Dear colleague,

The pyroelectric and electrocaloric anomalies of a ferroelectric at a second-order transition have one common cause: the entropy falls as the square of the polarisation. The smallest model I know that shows this in closed form has one polarisation coordinate and one kind of vibration. I have written it for a ferroelectric memory capacitor, a uniform single-domain oxide layer between ideal electrodes. It is a model system, so its numbers describe no particular oxide.

\textbf{Conventions.} The polar axis is normal to the plates, and $P$ is the polarisation along it. The field is $E=V/d$ for voltage $V$ and thickness $d$. Strain is held fixed, and energies, entropies and heat capacities are per unit volume. The susceptibility is isothermal, $\varepsilon_0\chi=(\partial P/\partial E)_T$. The spontaneous polarisation $P_s$ is taken on the positive branch, and $p=dP_s/dT$ at $E=0$.

\textbf{The model.} A density $n$ of identical harmonic vibrations shares the one uniform polarisation. The vibrations are classical, and they stiffen when the layer polarises:
\begin{equation}
\omega(P)=\omega_0\,e^{\gamma P^2/2},\qquad \gamma>0 .
\label{omega}
\end{equation}
The polarisation itself has the energy $-\frac12AP^2+\frac14bP^4$, with $A,b>0$. At fixed $P$ each vibration has the classical partition function $z=k_BT/\hbar\omega(P)$. The free energy $-nk_BT\ln z$ contains $\ln\omega$, which is quadratic in $P$ by (\ref{omega}). Adding the two parts gives
\begin{equation}
f(P,T)=f_0(T)+\frac{a_0}{2}(T-T_c)P^2+\frac b4P^4,
\label{landau}
\end{equation}
\begin{equation}
a_0=nk_B\gamma,\qquad T_c=\frac{A}{nk_B\gamma},\qquad f_0=-nk_BT\ln\frac{k_BT}{\hbar\omega_0}.
\label{coeff}
\end{equation}
This is the Landau--Devonshire form with no terms left over. The energy $-\frac12AP^2$ favours a polarised layer, while the vibrations have more entropy in the unpolarised one. Differentiating at fixed $P$,
\begin{equation}
s=-\left(\frac{\partial f}{\partial T}\right)_P=nk_B\left[1+\ln\frac{k_BT}{\hbar\omega_0}\right]-\frac{a_0}{2}P^2,\qquad c_P=nk_B ,
\label{entropy}
\end{equation}
where $c_P$ is the heat capacity at constant polarisation.

For numbers I assume $n=$ 150 nm$^{-3}$, $\gamma=$ 5 m$^4$\,C$^{-2}$, $b=$ 2 × 10¹⁰ V\,m$^5$\,C$^{-3}$ and $T_c=$ 450 K; the last choice fixes $A$. Then $a_0=$ 1.04 × 10⁷ V\,m\,C$^{-1}$\,K$^{-1}$ and $c_P=$ 2.07 J\,cm$^{-3}$\,K$^{-1}$.

\textbf{Pyroelectric anomaly.} In a large volume the polarisation takes the value that minimises $f-EP$, so
\begin{equation}
E=a_0(T-T_c)P+bP^3 .
\label{state}
\end{equation}
Let $t=T_c-T>0$. At zero field the polarised solution and its susceptibility are
\begin{equation}
P_s=\sqrt{\frac{a_0t}{b}},\qquad \frac1{\varepsilon_0\chi}=-a_0t+3bP_s^2=2a_0t .
\label{ps}
\end{equation}
Differentiating (\ref{state}) with respect to temperature at $E=0$ gives $0=a_0P_s+p/(\varepsilon_0\chi)$. Hence
\begin{equation}
p=-a_0\varepsilon_0\chi P_s=-\frac12\sqrt{\frac{a_0}{bt}},\qquad
\frac{p}{\sqrt{\varepsilon_0\chi}}=-\frac{a_0}{\sqrt{2b}} .
\label{pyro}
\end{equation}
The coefficient diverges as $t^{-1/2}$ and the susceptibility as $t^{-1}$, so the quotient does not depend on temperature. On the negative branch $p$ and the quotient change sign. The model gives:

\begin{center}
\begin{tabular}{cccc}
$t$ (K) & $\chi$ & $p$ (C\,m$^{-2}$\,K$^{-1}$) & $p/\sqrt{\varepsilon_0\chi}$ (J$^{1/2}$\,m$^{-3/2}$\,K$^{-1}$)\\
\hline
1 & 5450 & −0.0114 & −51.8\\
4 & 1360 & −0.00569 & −51.8\\
16 & 341 & −0.00284 & −51.8
\end{tabular}
\end{center}

Both factors of the quotient are accessible on one capacitor. With the plates short-circuited, a slow temperature ramp drives the current density $p\,dT/d\tau$, where $\tau$ is time. The isothermal small-signal capacitance per area is $\varepsilon_0(1+\chi)/d$, because the displacement is $\varepsilon_0E+P$. A plot of $p^2$ against $\chi$ is then a straight line through the origin, with slope $\varepsilon_0a_0^2/(2b)$.

The same constant appears in the heat capacity. Inserting $P_s^2=a_0t/b$ into (\ref{entropy}) and differentiating along the zero-field line gives, below $T_c$,
\begin{equation}
c_E=c_P+\frac{Ta_0^2}{2b}=c_P+\frac{Tp^2}{\varepsilon_0\chi}.
\label{ce}
\end{equation}
Above $T_c$ the zero-field polarisation vanishes and $c_E=c_P$. The heat capacity therefore drops by $T_ca_0^2/(2b)=$ 1.21 J\,cm$^{-3}$\,K$^{-1}$ on heating through $T_c$.

\textbf{Electrocaloric temperature change.} Now isolate the layer thermally, so that no heat passes to the electrodes, and apply the field reversibly. The entropy (\ref{entropy}) keeps its value. If the layer starts at temperature $T_0$ and polarisation $P_0$, then
\begin{equation}
T=T_0\exp\left[\frac{a_0}{2c_P}\left(P^2-P_0^2\right)\right].
\label{isentrope}
\end{equation}
By (\ref{coeff}) the exponent is $\gamma(P^2-P_0^2)/2$, so $T/\omega(P)$ is constant: the vibrations stiffen and the temperature rises in proportion. To first order in the exponent,
\begin{equation}
\Delta T=\frac{T_0a_0}{2c_P}\left[P^2(E)-P^2(0)\right].
\label{ect}
\end{equation}
Here $P(E)$ is the polarisation reached adiabatically, at the final temperature. It follows from solving (\ref{state}) and (\ref{isentrope}) together. For weak fields there are three cases.

\emph{Above $T_c$.} Here $P_0=0$, and warming changes the linear response only at higher order in $E$. With $P=E/[a_0(T_0-T_c)]$,
\begin{equation}
\Delta T=\frac{T_0E^2}{2c_Pa_0(T_0-T_c)^2}.
\label{above}
\end{equation}

\emph{At $T_c$.} The linear term of (\ref{state}) is zero at the start, but the warming restores it. It contributes $a_0\Delta T\,P$, which by (\ref{ect}) is cubic in $P$, like the term $bP^3$. Therefore
\begin{equation}
E=b_SP^3,\qquad b_S=b+\frac{T_ca_0^2}{2c_P},\qquad
\Delta T=\frac{T_ca_0}{2c_P}\left(\frac{E}{b_S}\right)^{2/3}.
\label{at}
\end{equation}

\emph{Below $T_c$.} Let the field point along $P_s$ and change the polarisation by $\delta P$. To first order, (\ref{ect}) gives $\Delta T=T_0a_0P_s\,\delta P/c_P$, and (\ref{state}) gives $E=2a_0t\,\delta P+a_0P_s\Delta T$. Eliminating $\delta P$ and using (\ref{ce}),
\begin{equation}
\Delta T=\frac{T_0|p|E}{c_E}=\frac{T_0E}{2c_E}\sqrt{\frac{a_0}{bt}} .
\label{below}
\end{equation}
A weak field against $P_s$, with no switching, reverses the sign: the layer cools.

The powers of the field are thus 2, 2/3 and 1. To compare them with the full model, I solved (\ref{state}) and (\ref{isentrope}) numerically for $d=$ 100 nm and for voltages of 0.01 V and 0.1 V. The last column is the logarithm of the ratio of the two temperature changes, divided by that of the two voltages.

\begin{center}
\begin{tabular}{ccccc}
$T_0$ (K) & $\Delta T$ (K), & weak-field law (K), & $\Delta T$ (K), & exponent\\
 & 0.01 V & 0.01 V & 0.1 V & \\
\hline
466 & 4.24 × 10⁻⁴ & 4.24 × 10⁻⁴ & 0.0419 & 1.99\\
450 & 0.242 & 0.242 & 1.13 & 0.667\\
434 & 0.0381 & 0.0382 & 0.374 & 0.992
\end{tabular}
\end{center}

At the lower voltage each law agrees with the full solution to within 1 per cent.

Solving (\ref{state}) and (\ref{isentrope}) together over a range of voltages gives the adiabatic $\Delta T$ plotted here on logarithmic axes, for $d=$ 100 nm and the three starting temperatures of the table, with the field along $P_s$ below $T_c$. At low voltage the curves are straight, with slope 2 above $T_c$, 2/3 at $T_c$ and 1 below it. The change is largest at $T_c$ throughout, but the three curves draw together as the voltage rises.

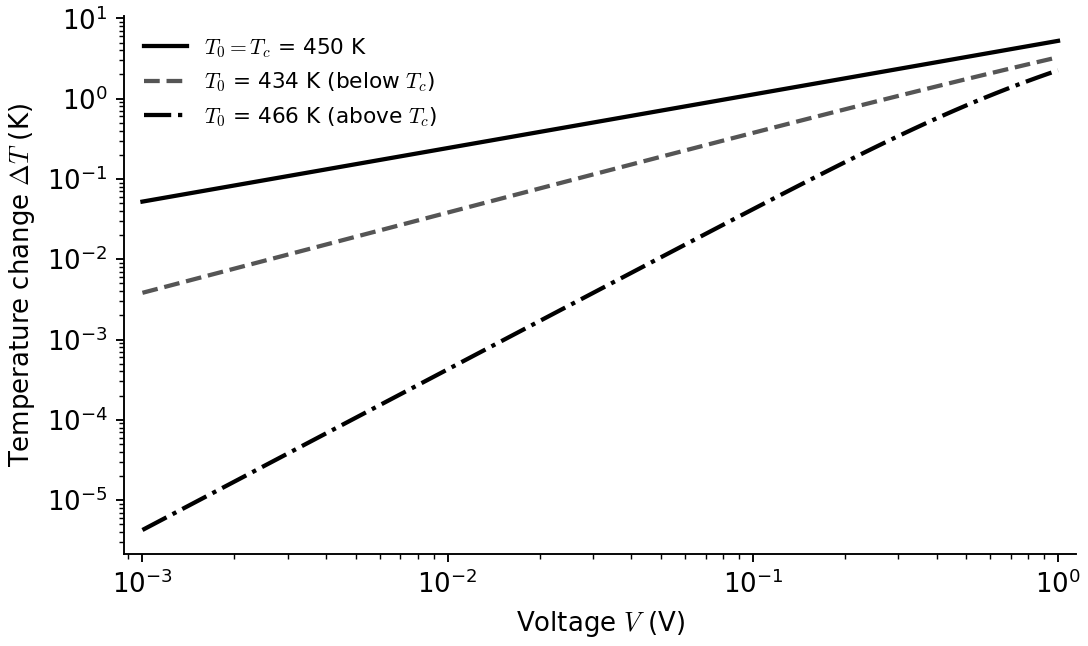

One point matters if you intend to predict $\Delta T$ from polarisation loops. A loop taken at constant temperature gives the isothermal $P(E)$, whereas (\ref{ect}) needs the adiabatic one. Above $T_c$ the two agree to leading order in the field. At $T_c$ the isothermal polarisation is $(E/b)^{1/3}$, and inserting it overestimates $\Delta T$ by the factor $(b_S/b)^{2/3}=$ 1.36. Below $T_c$ the isothermal change is $\delta P=\varepsilon_0\chi E$, and the factor is $c_E/c_P$, which is 1.56 at 434 K. The weak-field exponents survive this substitution; the amplitudes at and below $T_c$ do not.

The first-order step from (\ref{isentrope}) to (\ref{ect}) is a separate matter. At $T_c$ and 0.1 V the exponential gives 1.1254 K, and (\ref{ect}) with the same adiabatic polarisation gives 1.1240 K.

\textbf{Comparison with the general statement.} Equations (\ref{state}) to (\ref{ce}) use the form (\ref{landau}) with constant $a_0$ and $b>0$, and $c_P=-Tf_0''(T)$. They do not use the particular $f_0$ of the model. Any uniform ferroelectric described by (\ref{landau}) therefore has the pyroelectric quotient (\ref{pyro}), whatever supplies its entropy. For the electrocaloric change, a general $c_P(T)$ replaces (\ref{isentrope}) by
\begin{equation}
\int_{T_0}^{T}\frac{c_P(T')}{T'}\,dT'=\frac{a_0}{2}\left(P^2-P_0^2\right).
\label{general}
\end{equation}
If $c_P$ is continuous and positive at $T_0$, the first-order result is again (\ref{ect}), with $c_P$ taken at $T_0$. The three weak-field laws follow as before. The model is the case of constant $c_P$, in which the integral is a logarithm.

You may ask what depends on the exponential in (\ref{omega}). Add one more even term,
\begin{equation}
\ln\frac{\omega}{\omega_0}=\frac{\gamma}{2}P^2+\frac{\eta}{4}P^4 .
\label{eta}
\end{equation}
The quartic coefficient then becomes $b(T)=b+nk_BT\eta$, which I take to be positive near $T_c$. The relation $1/(\varepsilon_0\chi)=2a_0t$ survives, with $P_s^2=a_0t/b(T)$, but the entropy acquires a term in $P^4$. The quotient becomes
\begin{equation}
\frac{p}{\sqrt{\varepsilon_0\chi}}=-\frac{a_0}{\sqrt{2b(T)}}\left(1+\frac{\eta}{\gamma}P_s^2\right).
\label{corrected}
\end{equation}
Since $P_s^2$ vanishes at $T_c$, the quotient tends to $-a_0/\sqrt{2b(T_c)}$ as $T$ approaches $T_c$ from below. With (\ref{omega}) it has its limiting value at every temperature below $T_c$ at which the vibrations are classical. A drift of your measured quotient with $t$ would thus, within this extended model, measure $\eta$, while its intercept at $t=0$ would still give $a_0/\sqrt{2b(T_c)}$.

Yours sincerely